# Mass effect in vacancy-mediated self-diffusion

Two isotopes $a$ and $b$ of one element, with masses $m_a$ and $m_b$, diffuse in the same crystal with coefficients $D_a$ and $D_b$. The strength of their mass effect is defined as

$$
E=\frac{D_a/D_b-1}{\sqrt{m_b/m_a}-1}. \tag{1}
$$

If $D$ scaled like the thermal speed of a free atom, as $m^{-1/2}$, then $E$ would equal 1. We call this the free-atom value.

For diffusion by vacancies we shall show that, in the limit of small mass differences, $E=f_VK_m$. The factor $K_m$ describes how the mass enters a single jump. The correlation factor $f_V$ describes how a change in the jump rate carries over to long-range transport. We derive each factor in turn and then combine them.

## 1. Premises

1. **Lattice.** The crystal is a diamond lattice, which we take as the model for silicon and for grey tin. Each site has four neighbours at a distance $d$. The unit vectors $\mathbf e_1,\dots,\mathbf e_4$ pointing to them sum to zero, and the scalar product of two different ones is $-1/3$. All host atoms have the mass $m_0$. The isotopes are dilute tracers of mass $m$, equal to $m_a$ or $m_b$.
2. **Forces.** The potential energy $U$ depends on the positions of the atoms and is independent of their masses. The atoms obey classical mechanics and are in thermal equilibrium at temperature $T$.
3. **Mechanism.** The vacancies are of one kind, have the tetrahedral symmetry of their site and are uniformly distributed. They are so dilute that a tracer meets one at a time. In each jump a single neighbouring atom moves into the vacancy. The probability of a jump depends on the present arrangement of atoms and not on earlier jumps.
4. **Rates.** Each jump passes over one saddle point of $U$ with one unstable direction. Its rate is given by harmonic transition-state theory: $U$ is expanded to second order about the minimum and about the saddle, and each forward crossing of the saddle counts as a jump. The boundary of the crystal is held fixed, and no mode has zero frequency.
5. **Host jumps.** A tracer next to a vacancy jumps into it at a rate $w$, which depends on $m$. A host atom next to a vacancy does so at the rate $w_0$ of the pure host, whether or not a tracer is nearby.

Premise 2 has an immediate consequence. The classical Boltzmann distribution is a product of a momentum factor, which contains the masses, and a position factor $e^{-U/k_BT}$, which does not. The probability $p_V$ of finding a vacancy on a given site next to a tracer is therefore the same for every isotope. A difference between $D_a$ and $D_b$ must come from the jumps.

## 2. The rate of one jump

Let the crystal have $N$ coordinates. Let $M$ be the diagonal $N\times N$ matrix in which the mass of each atom appears three times. Write $H_0$ and $H_s$ for the matrices of second derivatives of $U$ at the minimum and at the saddle, and $\Delta U$ for the barrier height. By premise 2, these last three are independent of mass.

The squared normal-mode frequencies are the eigenvalues of $M^{-1/2}HM^{-1/2}$, with $H$ equal to $H_0$ or $H_s$. At the minimum they are $\omega_1^2,\dots,\omega_N^2$, all positive. At the saddle there are $N-1$ positive eigenvalues $\omega_2'^2,\dots,\omega_N'^2$ and one negative eigenvalue, $-\Omega^2$. A displacement along this unstable mode grows as $e^{\Omega t}$.

We use mass-weighted normal coordinates $Q_j$, in which the kinetic energy is $\tfrac12\sum_j\dot Q_j^2$. A jump is a forward crossing of the plane on which the unstable coordinate is zero. Its rate is the probability density on that plane multiplied by the mean forward velocity. The Maxwell distribution gives this velocity as

$$
\frac{\int_0^\infty v\,e^{-v^2/2k_BT}\,dv}{\int_{-\infty}^{\infty}e^{-v^2/2k_BT}\,dv}=\sqrt{\frac{k_BT}{2\pi}}.
$$

The probability density is the integral of $e^{-U/k_BT}$ over the plane, divided by its integral over the well. Each stable mode of frequency $\omega$ contributes a Gaussian integral $\sqrt{2\pi k_BT}/\omega$. There are $N-1$ such factors on the plane and $N$ in the well. One factor $\sqrt{2\pi k_BT}$ is thus left in the denominator, and it combines with the velocity to give $1/2\pi$:

$$
w=\frac{1}{2\pi}\,\frac{\prod_{j=1}^{N}\omega_j}{\prod_{j=2}^{N}\omega_j'}\;e^{-\Delta U/k_BT}. \tag{2}
$$

This is Vineyard's formula. Each frequency in it can depend on the tracer mass, but the products simplify. The product of the eigenvalues of a matrix is its determinant, so

$$
\prod_{j=1}^{N}\omega_j^2=\frac{\det H_0}{\det M},\qquad
\Omega^2\prod_{j=2}^{N}\omega_j'^2=\frac{|\det H_s|}{\det M}.
$$

When we insert these into (2), $\det M$ cancels:

$$
w=\frac{\Omega}{2\pi}\sqrt{\frac{\det H_0}{|\det H_s|}}\;e^{-\Delta U/k_BT}. \tag{3}
$$

The whole mass dependence of the jump rate lies in $\Omega$. For two isotopes, $w_a/w_b=\Omega_a/\Omega_b$ at any temperature.

## 3. How the mass enters the unstable mode

Let the vector $q$ collect the atomic displacements $\mathbf q_i$ in the unstable mode. It satisfies

$$
(H_s+\Omega^2M)\,q=0. \tag{4}
$$

Label the jumping atom $J$, and differentiate (4) with respect to its mass $m$:

$$
(H_s+\Omega^2M)\frac{dq}{dm}+\frac{d\Omega^2}{dm}Mq+\Omega^2\frac{dM}{dm}q=0.
$$

Now multiply from the left by the transpose $q^{\mathsf T}$. The first term vanishes by (4), because $H_s+\Omega^2M$ is symmetric. The matrix $dM/dm$ has ones in the three diagonal places of atom $J$ and zeros elsewhere. What remains is

$$
\frac{d\Omega^2}{dm}\sum_i m_i|\mathbf q_i|^2+\Omega^2|\mathbf q_J|^2=0.
$$

Since $w$ is proportional to $\Omega$, this can be written as

$$
\frac{d\ln w}{d\ln m}=-\frac{K_m}{2},\qquad
K_m=\frac{m|\mathbf q_J|^2}{\sum_i m_i|\mathbf q_i|^2}. \tag{5}
$$

In motion along the unstable mode, the velocity of each atom is $\mathbf q_i$ times a common factor. Atom $i$ then has a kinetic energy proportional to $m_i|\mathbf q_i|^2$. Hence **$K_m$ is the share of the kinetic energy of the unstable mode that the jumping atom carries at the saddle point.**

The numerator in (5) is one of the non-negative terms of the denominator, so $0\le K_m\le1$. If the atom crosses the saddle while all others stay at rest, then $K_m=1$ and $w\propto m^{-1/2}$. If its neighbours move with it, their unchanged masses supply part of the inertia, and the rate depends less strongly on $m$.

The same differentiation applies to the mass of any other atom, with that atom's share in place of $K_m$. Premise 5 is therefore a separate assumption. It sets to zero the share of a tracer in the jumps of the host atoms around it.

The share $K_m$ is itself a function of $m$. Integrating (5) between the two isotope masses gives

$$
\frac{w_a}{w_b}=\rho^{\bar K},\qquad
\rho=\sqrt{\frac{m_b}{m_a}},\qquad
\bar K=\frac{1}{\ln(m_b/m_a)}\int_{m_a}^{m_b}K_m\,\frac{dm}{m}. \tag{6}
$$

As an average of $K_m$, the exponent $\bar K$ also lies between 0 and 1.

## 4. From jumps to a diffusion coefficient

A tracer has four neighbouring sites, each vacant with probability $p_V$. In a time $t$ it makes on average $n=4p_Vwt$ jumps. These are correlated in direction, because after each jump the vacancy sits directly behind the tracer and can take it back.

Let $c$ be the mean cosine of the angle between two successive jumps. The bond along which the tracer has just moved is a threefold axis of the lattice. The mean of the next jump vector must therefore lie along this axis, and it equals $c$ times the previous jump vector.

After every jump, the tracer and the vacancy are in the same arrangement up to a symmetry operation. By premise 3 we can repeat the argument jump after jump. Two jumps that are $j$ steps apart thus have the mean scalar product $d^2c^j$. Squaring the sum of $n$ jump vectors gives the mean square displacement

$$
\langle R^2\rangle=nd^2\left[1+2\sum_{j=1}^{n-1}\left(1-\frac jn\right)c^j\right].
$$

For $|c|<1$ and large $n$, the bracket tends to the correlation factor

$$
f=1+2\sum_{j=1}^{\infty}c^j=\frac{1+c}{1-c}. \tag{7}
$$

Einstein's relation in three dimensions, $D=\langle R^2\rangle/6t$, then gives

$$
D=\tfrac23\,d^2p_V\,w\,f. \tag{8}
$$

A faster tracer is more likely to jump back before the vacancy leaves. The factor $f$ therefore depends on $w$, and we need this dependence before we can compare isotopes.

## 5. The correlation factor of the diamond lattice

### Residence times of the vacancy

Put the tracer at the origin, site 0, and number its neighbours 1 to 4. Suppose that it has just arrived from site 1, where the vacancy now sits. Its last jump was along $-\mathbf e_1$.

Let $\Theta(r)$ be the mean total time that the vacancy spends on site $r$ before it next exchanges with the tracer, counting all its visits. The probability that this exchange takes place from neighbour $l$ is $w\Theta(l)$, and the tracer then moves along $\mathbf e_l$. If the vacancy escapes instead, the next jump is made with another vacancy. That one arrives from any of the four directions with equal probability and contributes nothing to $c$.

By the threefold symmetry, $\Theta(2)=\Theta(3)=\Theta(4)$. With the scalar products of premise 1,

$$
c=-w\sum_{l=1}^{4}\Theta(l)\,\mathbf e_1\cdot\mathbf e_l=-w\tau,\qquad
\tau=\Theta(1)-\Theta(2). \tag{9}
$$

On each site, the mean number of departures of the vacancy equals the mean number of arrivals, with one extra departure from the starting site. By premise 5, this balance reads, for $r\ne0$,

$$
w_0\sum_{r'\ne0}\left[\Theta(r)-\Theta(r')\right]+w\,\chi(r)\,\Theta(r)=\delta_{r,1}. \tag{10}
$$

Here and below, $r'$ runs over the neighbours of $r$. The function $\chi$ is 1 on the four neighbours of the tracer and 0 elsewhere, and $\delta$ is the Kronecker symbol. Far from the tracer, $\Theta$ tends to zero.

### Reduction to the perfect lattice

Subtract from $\Theta$ the corresponding solution for a vacancy that starts on site 2, and call the difference $\phi$. The lattice has a mirror plane that exchanges sites 1 and 2 and contains sites 0, 3 and 4. The function $\phi$ changes sign under this reflection, so

$$
\phi(1)=\tau,\qquad \phi(2)=-\tau,\qquad \phi(3)=\phi(4)=0.
$$

Define $\phi(0)=0$. We can now restore the bonds to the origin, which are missing from the sum in (10). At site 1 this adds $w_0\tau$ to both sides, and we move the term $w\tau$ to the right. At site 2 the same happens with opposite signs, and at sites 3 and 4 nothing changes. The result is

$$
w_0\sum_{r'}\left[\phi(r)-\phi(r')\right]=\left[1-(w-w_0)\tau\right](\delta_{r,1}-\delta_{r,2}). \tag{11}
$$

This equation also holds at the origin, where the four neighbouring values of $\phi$ sum to zero. It describes a perfect lattice with a source on site 1 and an equal sink on site 2.

Let $G(r,r_0)$ be the lattice Green's function for a unit source at $r_0$. It is the solution of

$$
\sum_{r'}\left[G(r,r_0)-G(r',r_0)\right]=\delta_{r,r_0}
$$

that vanishes at infinity. By symmetry it has one value $G_1$ on the four first neighbours of the source and one value $G_2$ on the twelve second neighbours. Call its value at the source $G_0$. The defining equation, written at the source and at a first neighbour, gives

$$
4(G_0-G_1)=1,\qquad 4G_1-G_0-3G_2=0.
$$

The first relation says that $4G_1=4G_0-1$. Inserting it into the second yields

$$
g\equiv G_0-G_2=\tfrac13.
$$

By superposition, the solution of (11) is

$$
\phi(r)=\frac{1-(w-w_0)\tau}{w_0}\left[G(r,1)-G(r,2)\right].
$$

Sites 1 and 2 are second neighbours of each other. At $r=1$ we therefore have $w_0\tau=[1-(w-w_0)\tau]\,g$, which gives

$$
\tau=\frac{g}{w_0+(w-w_0)g}=\frac{1}{w+2w_0}.
$$

Equations (9) and (7) now give

$$
c=-\frac{w}{w+2w_0},\qquad f=\frac{w_0}{w+w_0}. \tag{12}
$$

The condition $|c|<1$ is met. For a tracer with the mass of the host atoms, $w=w_0$ and $c=-1/3$. The correlation factor for vacancy self-diffusion in the diamond lattice is thus

$$
f_V=\tfrac12.
$$

## 6. The mass effect

Inserting (12) into (8) gives

$$
D=\tfrac23\,d^2p_V\,\frac{w\,w_0}{w+w_0}. \tag{13}
$$

The reciprocal $1/D$ is proportional to $1/w+1/w_0$. Transport needs both the exchange of the tracer with the vacancy and the host jumps that carry the vacancy away. The tracer mass changes the first of these two terms, and at $w=w_0$ that term is half of the sum.

Take the ratio of (13) for the two isotopes. The factors $d^2$ and $p_V$ cancel, and

$$
\frac{D_a}{D_b}-1=\frac{w_a(w_b+w_0)-w_b(w_a+w_0)}{w_b(w_a+w_0)}
=f_a\left(\frac{w_a}{w_b}-1\right),
$$

where $f_a=w_0/(w_a+w_0)$ is the correlation factor of isotope $a$. With (6) and the definition (1),

$$
E=f_a\,\frac{\rho^{\bar K}-1}{\rho-1}. \tag{14}
$$

Under premises 1 to 5, equation (14) holds for any two different masses.

Now let both masses approach $m_0$. Then $f_a\to f_V$, the average $\bar K$ tends to $K_m$ at the host mass, and $\rho\to1$. By l'Hôpital's rule the fraction in (14) tends to $K_m$. We obtain

$$
\boxed{\;\frac{D_a/D_b-1}{\sqrt{m_b/m_a}-1}=f_VK_m=\frac{K_m}{2}\;}\qquad(m_a,\,m_b\to m_0). \tag{15}
$$

Equivalently, $D_a/D_b-1=f_VK_m(\rho-1)$ to first order in the mass differences.

### Consequences

**Upper bound.** Since $K_m\le1$, the effect in (15) is at most half the free-atom value.

The bound extends to finite mass differences if $m_a\le m_0$. Because $0\le\bar K\le1$, the number $\rho^{\bar K}$ lies between 1 and $\rho$, so (14) gives $0\le E\le f_a$. By (5), the rate does not increase with mass. Hence $m_a\le m_0$ implies $w_a\ge w_0$ and $f_a\le1/2$. For such a pair, a value of $E$ above $1/2$ would contradict at least one of the five premises.

**Temperature.** The ratio $D_a/D_b$ depends on $w_a/w_0$ and $w_b/w_0$. By (3), these are ratios of values of $\Omega$. The mass effect is thus independent of temperature, of the barrier height and of the vacancy concentration.

**Finding the share from a diffusion ratio.** In the limit (15), $K_m=2E$. For finite mass differences, suppose that $K_m$ has a constant value $K$ over the range containing $m_a$, $m_b$ and $m_0$. Then (5) gives $w_0/w=(m/m_0)^{K/2}$, and (13) becomes

$$
\frac{D_a}{D_b}=\frac{1+(m_b/m_0)^{K/2}}{1+(m_a/m_0)^{K/2}}, \tag{16}
$$

which can be solved for $K$.

**Separation during a drive-in.** Let both isotopes start as one thin layer at a reflecting surface of a thick crystal. After a time $t$ at constant temperature, Fick's second law gives each a Gaussian concentration profile in the depth $z$, with $C\propto e^{-z^2/4Dt}$. Therefore

$$
\ln\frac{C_a}{C_b}=\text{const}+\left(\frac{D_a}{D_b}-1\right)\frac{z^2}{4D_at}.
$$

Since $z^2/4D_at$ equals $-\ln C_a$ plus a constant, we find along the profile

$$
\frac{d\ln(C_a/C_b)}{d\ln C_a}=-\left(\frac{D_a}{D_b}-1\right). \tag{17}
$$

This slope gives the numerator of $E$ without knowledge of the anneal time or the depth scale.

## 7. Numerical illustration: ¹¹²Sn and ¹²⁴Sn in grey tin

Take ¹¹²Sn as isotope $a$, with $m_a$ = 111.905 amu, and ¹²⁴Sn as isotope $b$, with $m_b$ = 123.905 amu. Give every host atom the mass $m_0$ = 118.71 amu.

To obtain $K_m$ we assume a model of the saddle with two coordinates. The results belong to this model and are not measured properties of grey tin.

The jumping atom has the displacement $x$ along the jump axis. Its initial and final sites each have three further neighbours. We assume that these six atoms move along the same axis as a rigid cage, with displacement $y$ and the assumed mass $M_c$ = 6 $m_0$. All other coordinates are assumed to be stable and uncoupled from these two. Near the saddle, whose energy is $U_s$, we take

$$
U=U_s-\tfrac12\kappa(x-y)^2+\tfrac12k_cy^2.
$$

The assumed barrier curvature is $\kappa$ = 20 N/m. The assumed spring that ties the cage to the crystal has $k_c$ = 40 N/m. Following premise 5, all host jumps have the rate that this model gives for $m=m_0$.

Equation (4) becomes

$$
\begin{pmatrix}m\Omega^2-\kappa&\kappa\\ \kappa&M_c\Omega^2+k_c-\kappa\end{pmatrix}
\begin{pmatrix}x\\y\end{pmatrix}=0.
$$

Introduce $\lambda=m\Omega^2/\kappa$, $\mu=M_c/m$ and $s=k_c/\kappa$. The determinant vanishes when $(\lambda-1)(\mu\lambda+s-1)=1$. This quadratic has one positive root,

$$
\lambda=\frac{\mu+1-s+\sqrt{(\mu+1-s)^2+4\mu s}}{2\mu}.
$$

The first row of the matrix equation gives $y/x=1-\lambda$. With (5),

$$
\Omega=\sqrt{\frac{\kappa\lambda}{m}},\qquad K_m=\frac{1}{1+\mu(\lambda-1)^2}.
$$

The table lists these quantities together with the results of (3), (12) and (13). The coefficient $D_0$ is that of a tracer with the host mass.

| Quantity | ¹¹²Sn | Host mass | ¹²⁴Sn |
|---|---|---|---|
| $\lambda$ | 1.1228 | 1.1287 | 1.1331 |
| $\Omega/2\pi$ (THz) | 1.750 | 1.703 | 1.670 |
| $K_m$ | 0.9125 | 0.9096 | 0.9076 |
| $w/w_0$ | 1.0273 | 1 | 0.9807 |
| $f$ | 0.4933 | 1/2 | 0.5049 |
| $D/D_0$ | 1.0134 | 1 | 0.9903 |

Since $\lambda>1$, the cage moves against the jumping atom. At the host mass it carries 9.04 % of the kinetic energy of the unstable mode.

The two factors in (15) weaken the mass dependence in turn, as the plot of $w/w_0$ and $D/D_0$ against the tracer mass shows for $M_c$ = 6 $m_0$ and $k_c/\kappa$ = 2.0. At the host mass, the jump rate has $K_m$ = 0.910 times the slope of the free-atom curve, so these two curves stay close together. Correlation has the larger effect: it multiplies the slope by $f_V=1/2$ and gives the much flatter curve of the diffusion coefficient.

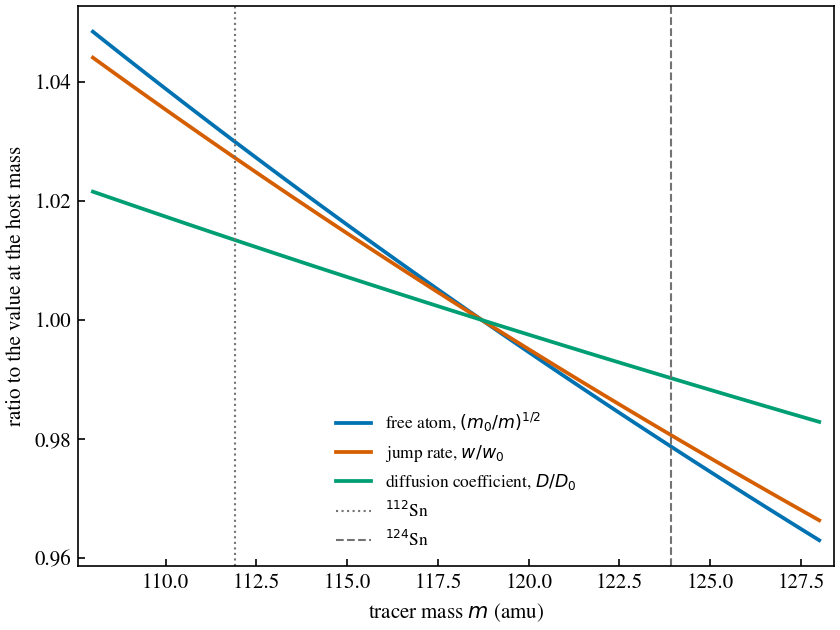

Free-atom scaling would make the light isotope diffuse 5.23 % faster than the heavy one. Sharing the motion with the cage lowers its advantage in jump rate to 4.74 %. Correlation lowers its advantage in diffusion coefficient to 2.34 %. By (17), over a depth in which the ¹¹²Sn concentration falls by a factor of 1000, the ratio of ¹¹²Sn to ¹²⁴Sn rises by 17.5 %.

Read backwards, this diffusion ratio gives a share of 0.896 from the limiting rule $K_m=2E$, and 0.910 from (16). The model's own value at the host mass is 0.910.

The mass effect for the finite mass difference, from (14), is $E$ = 0.448. The limiting formula (15) gives $f_VK_m$ = 0.455, which is higher by 1.6 %. Both lie below half the free-atom value.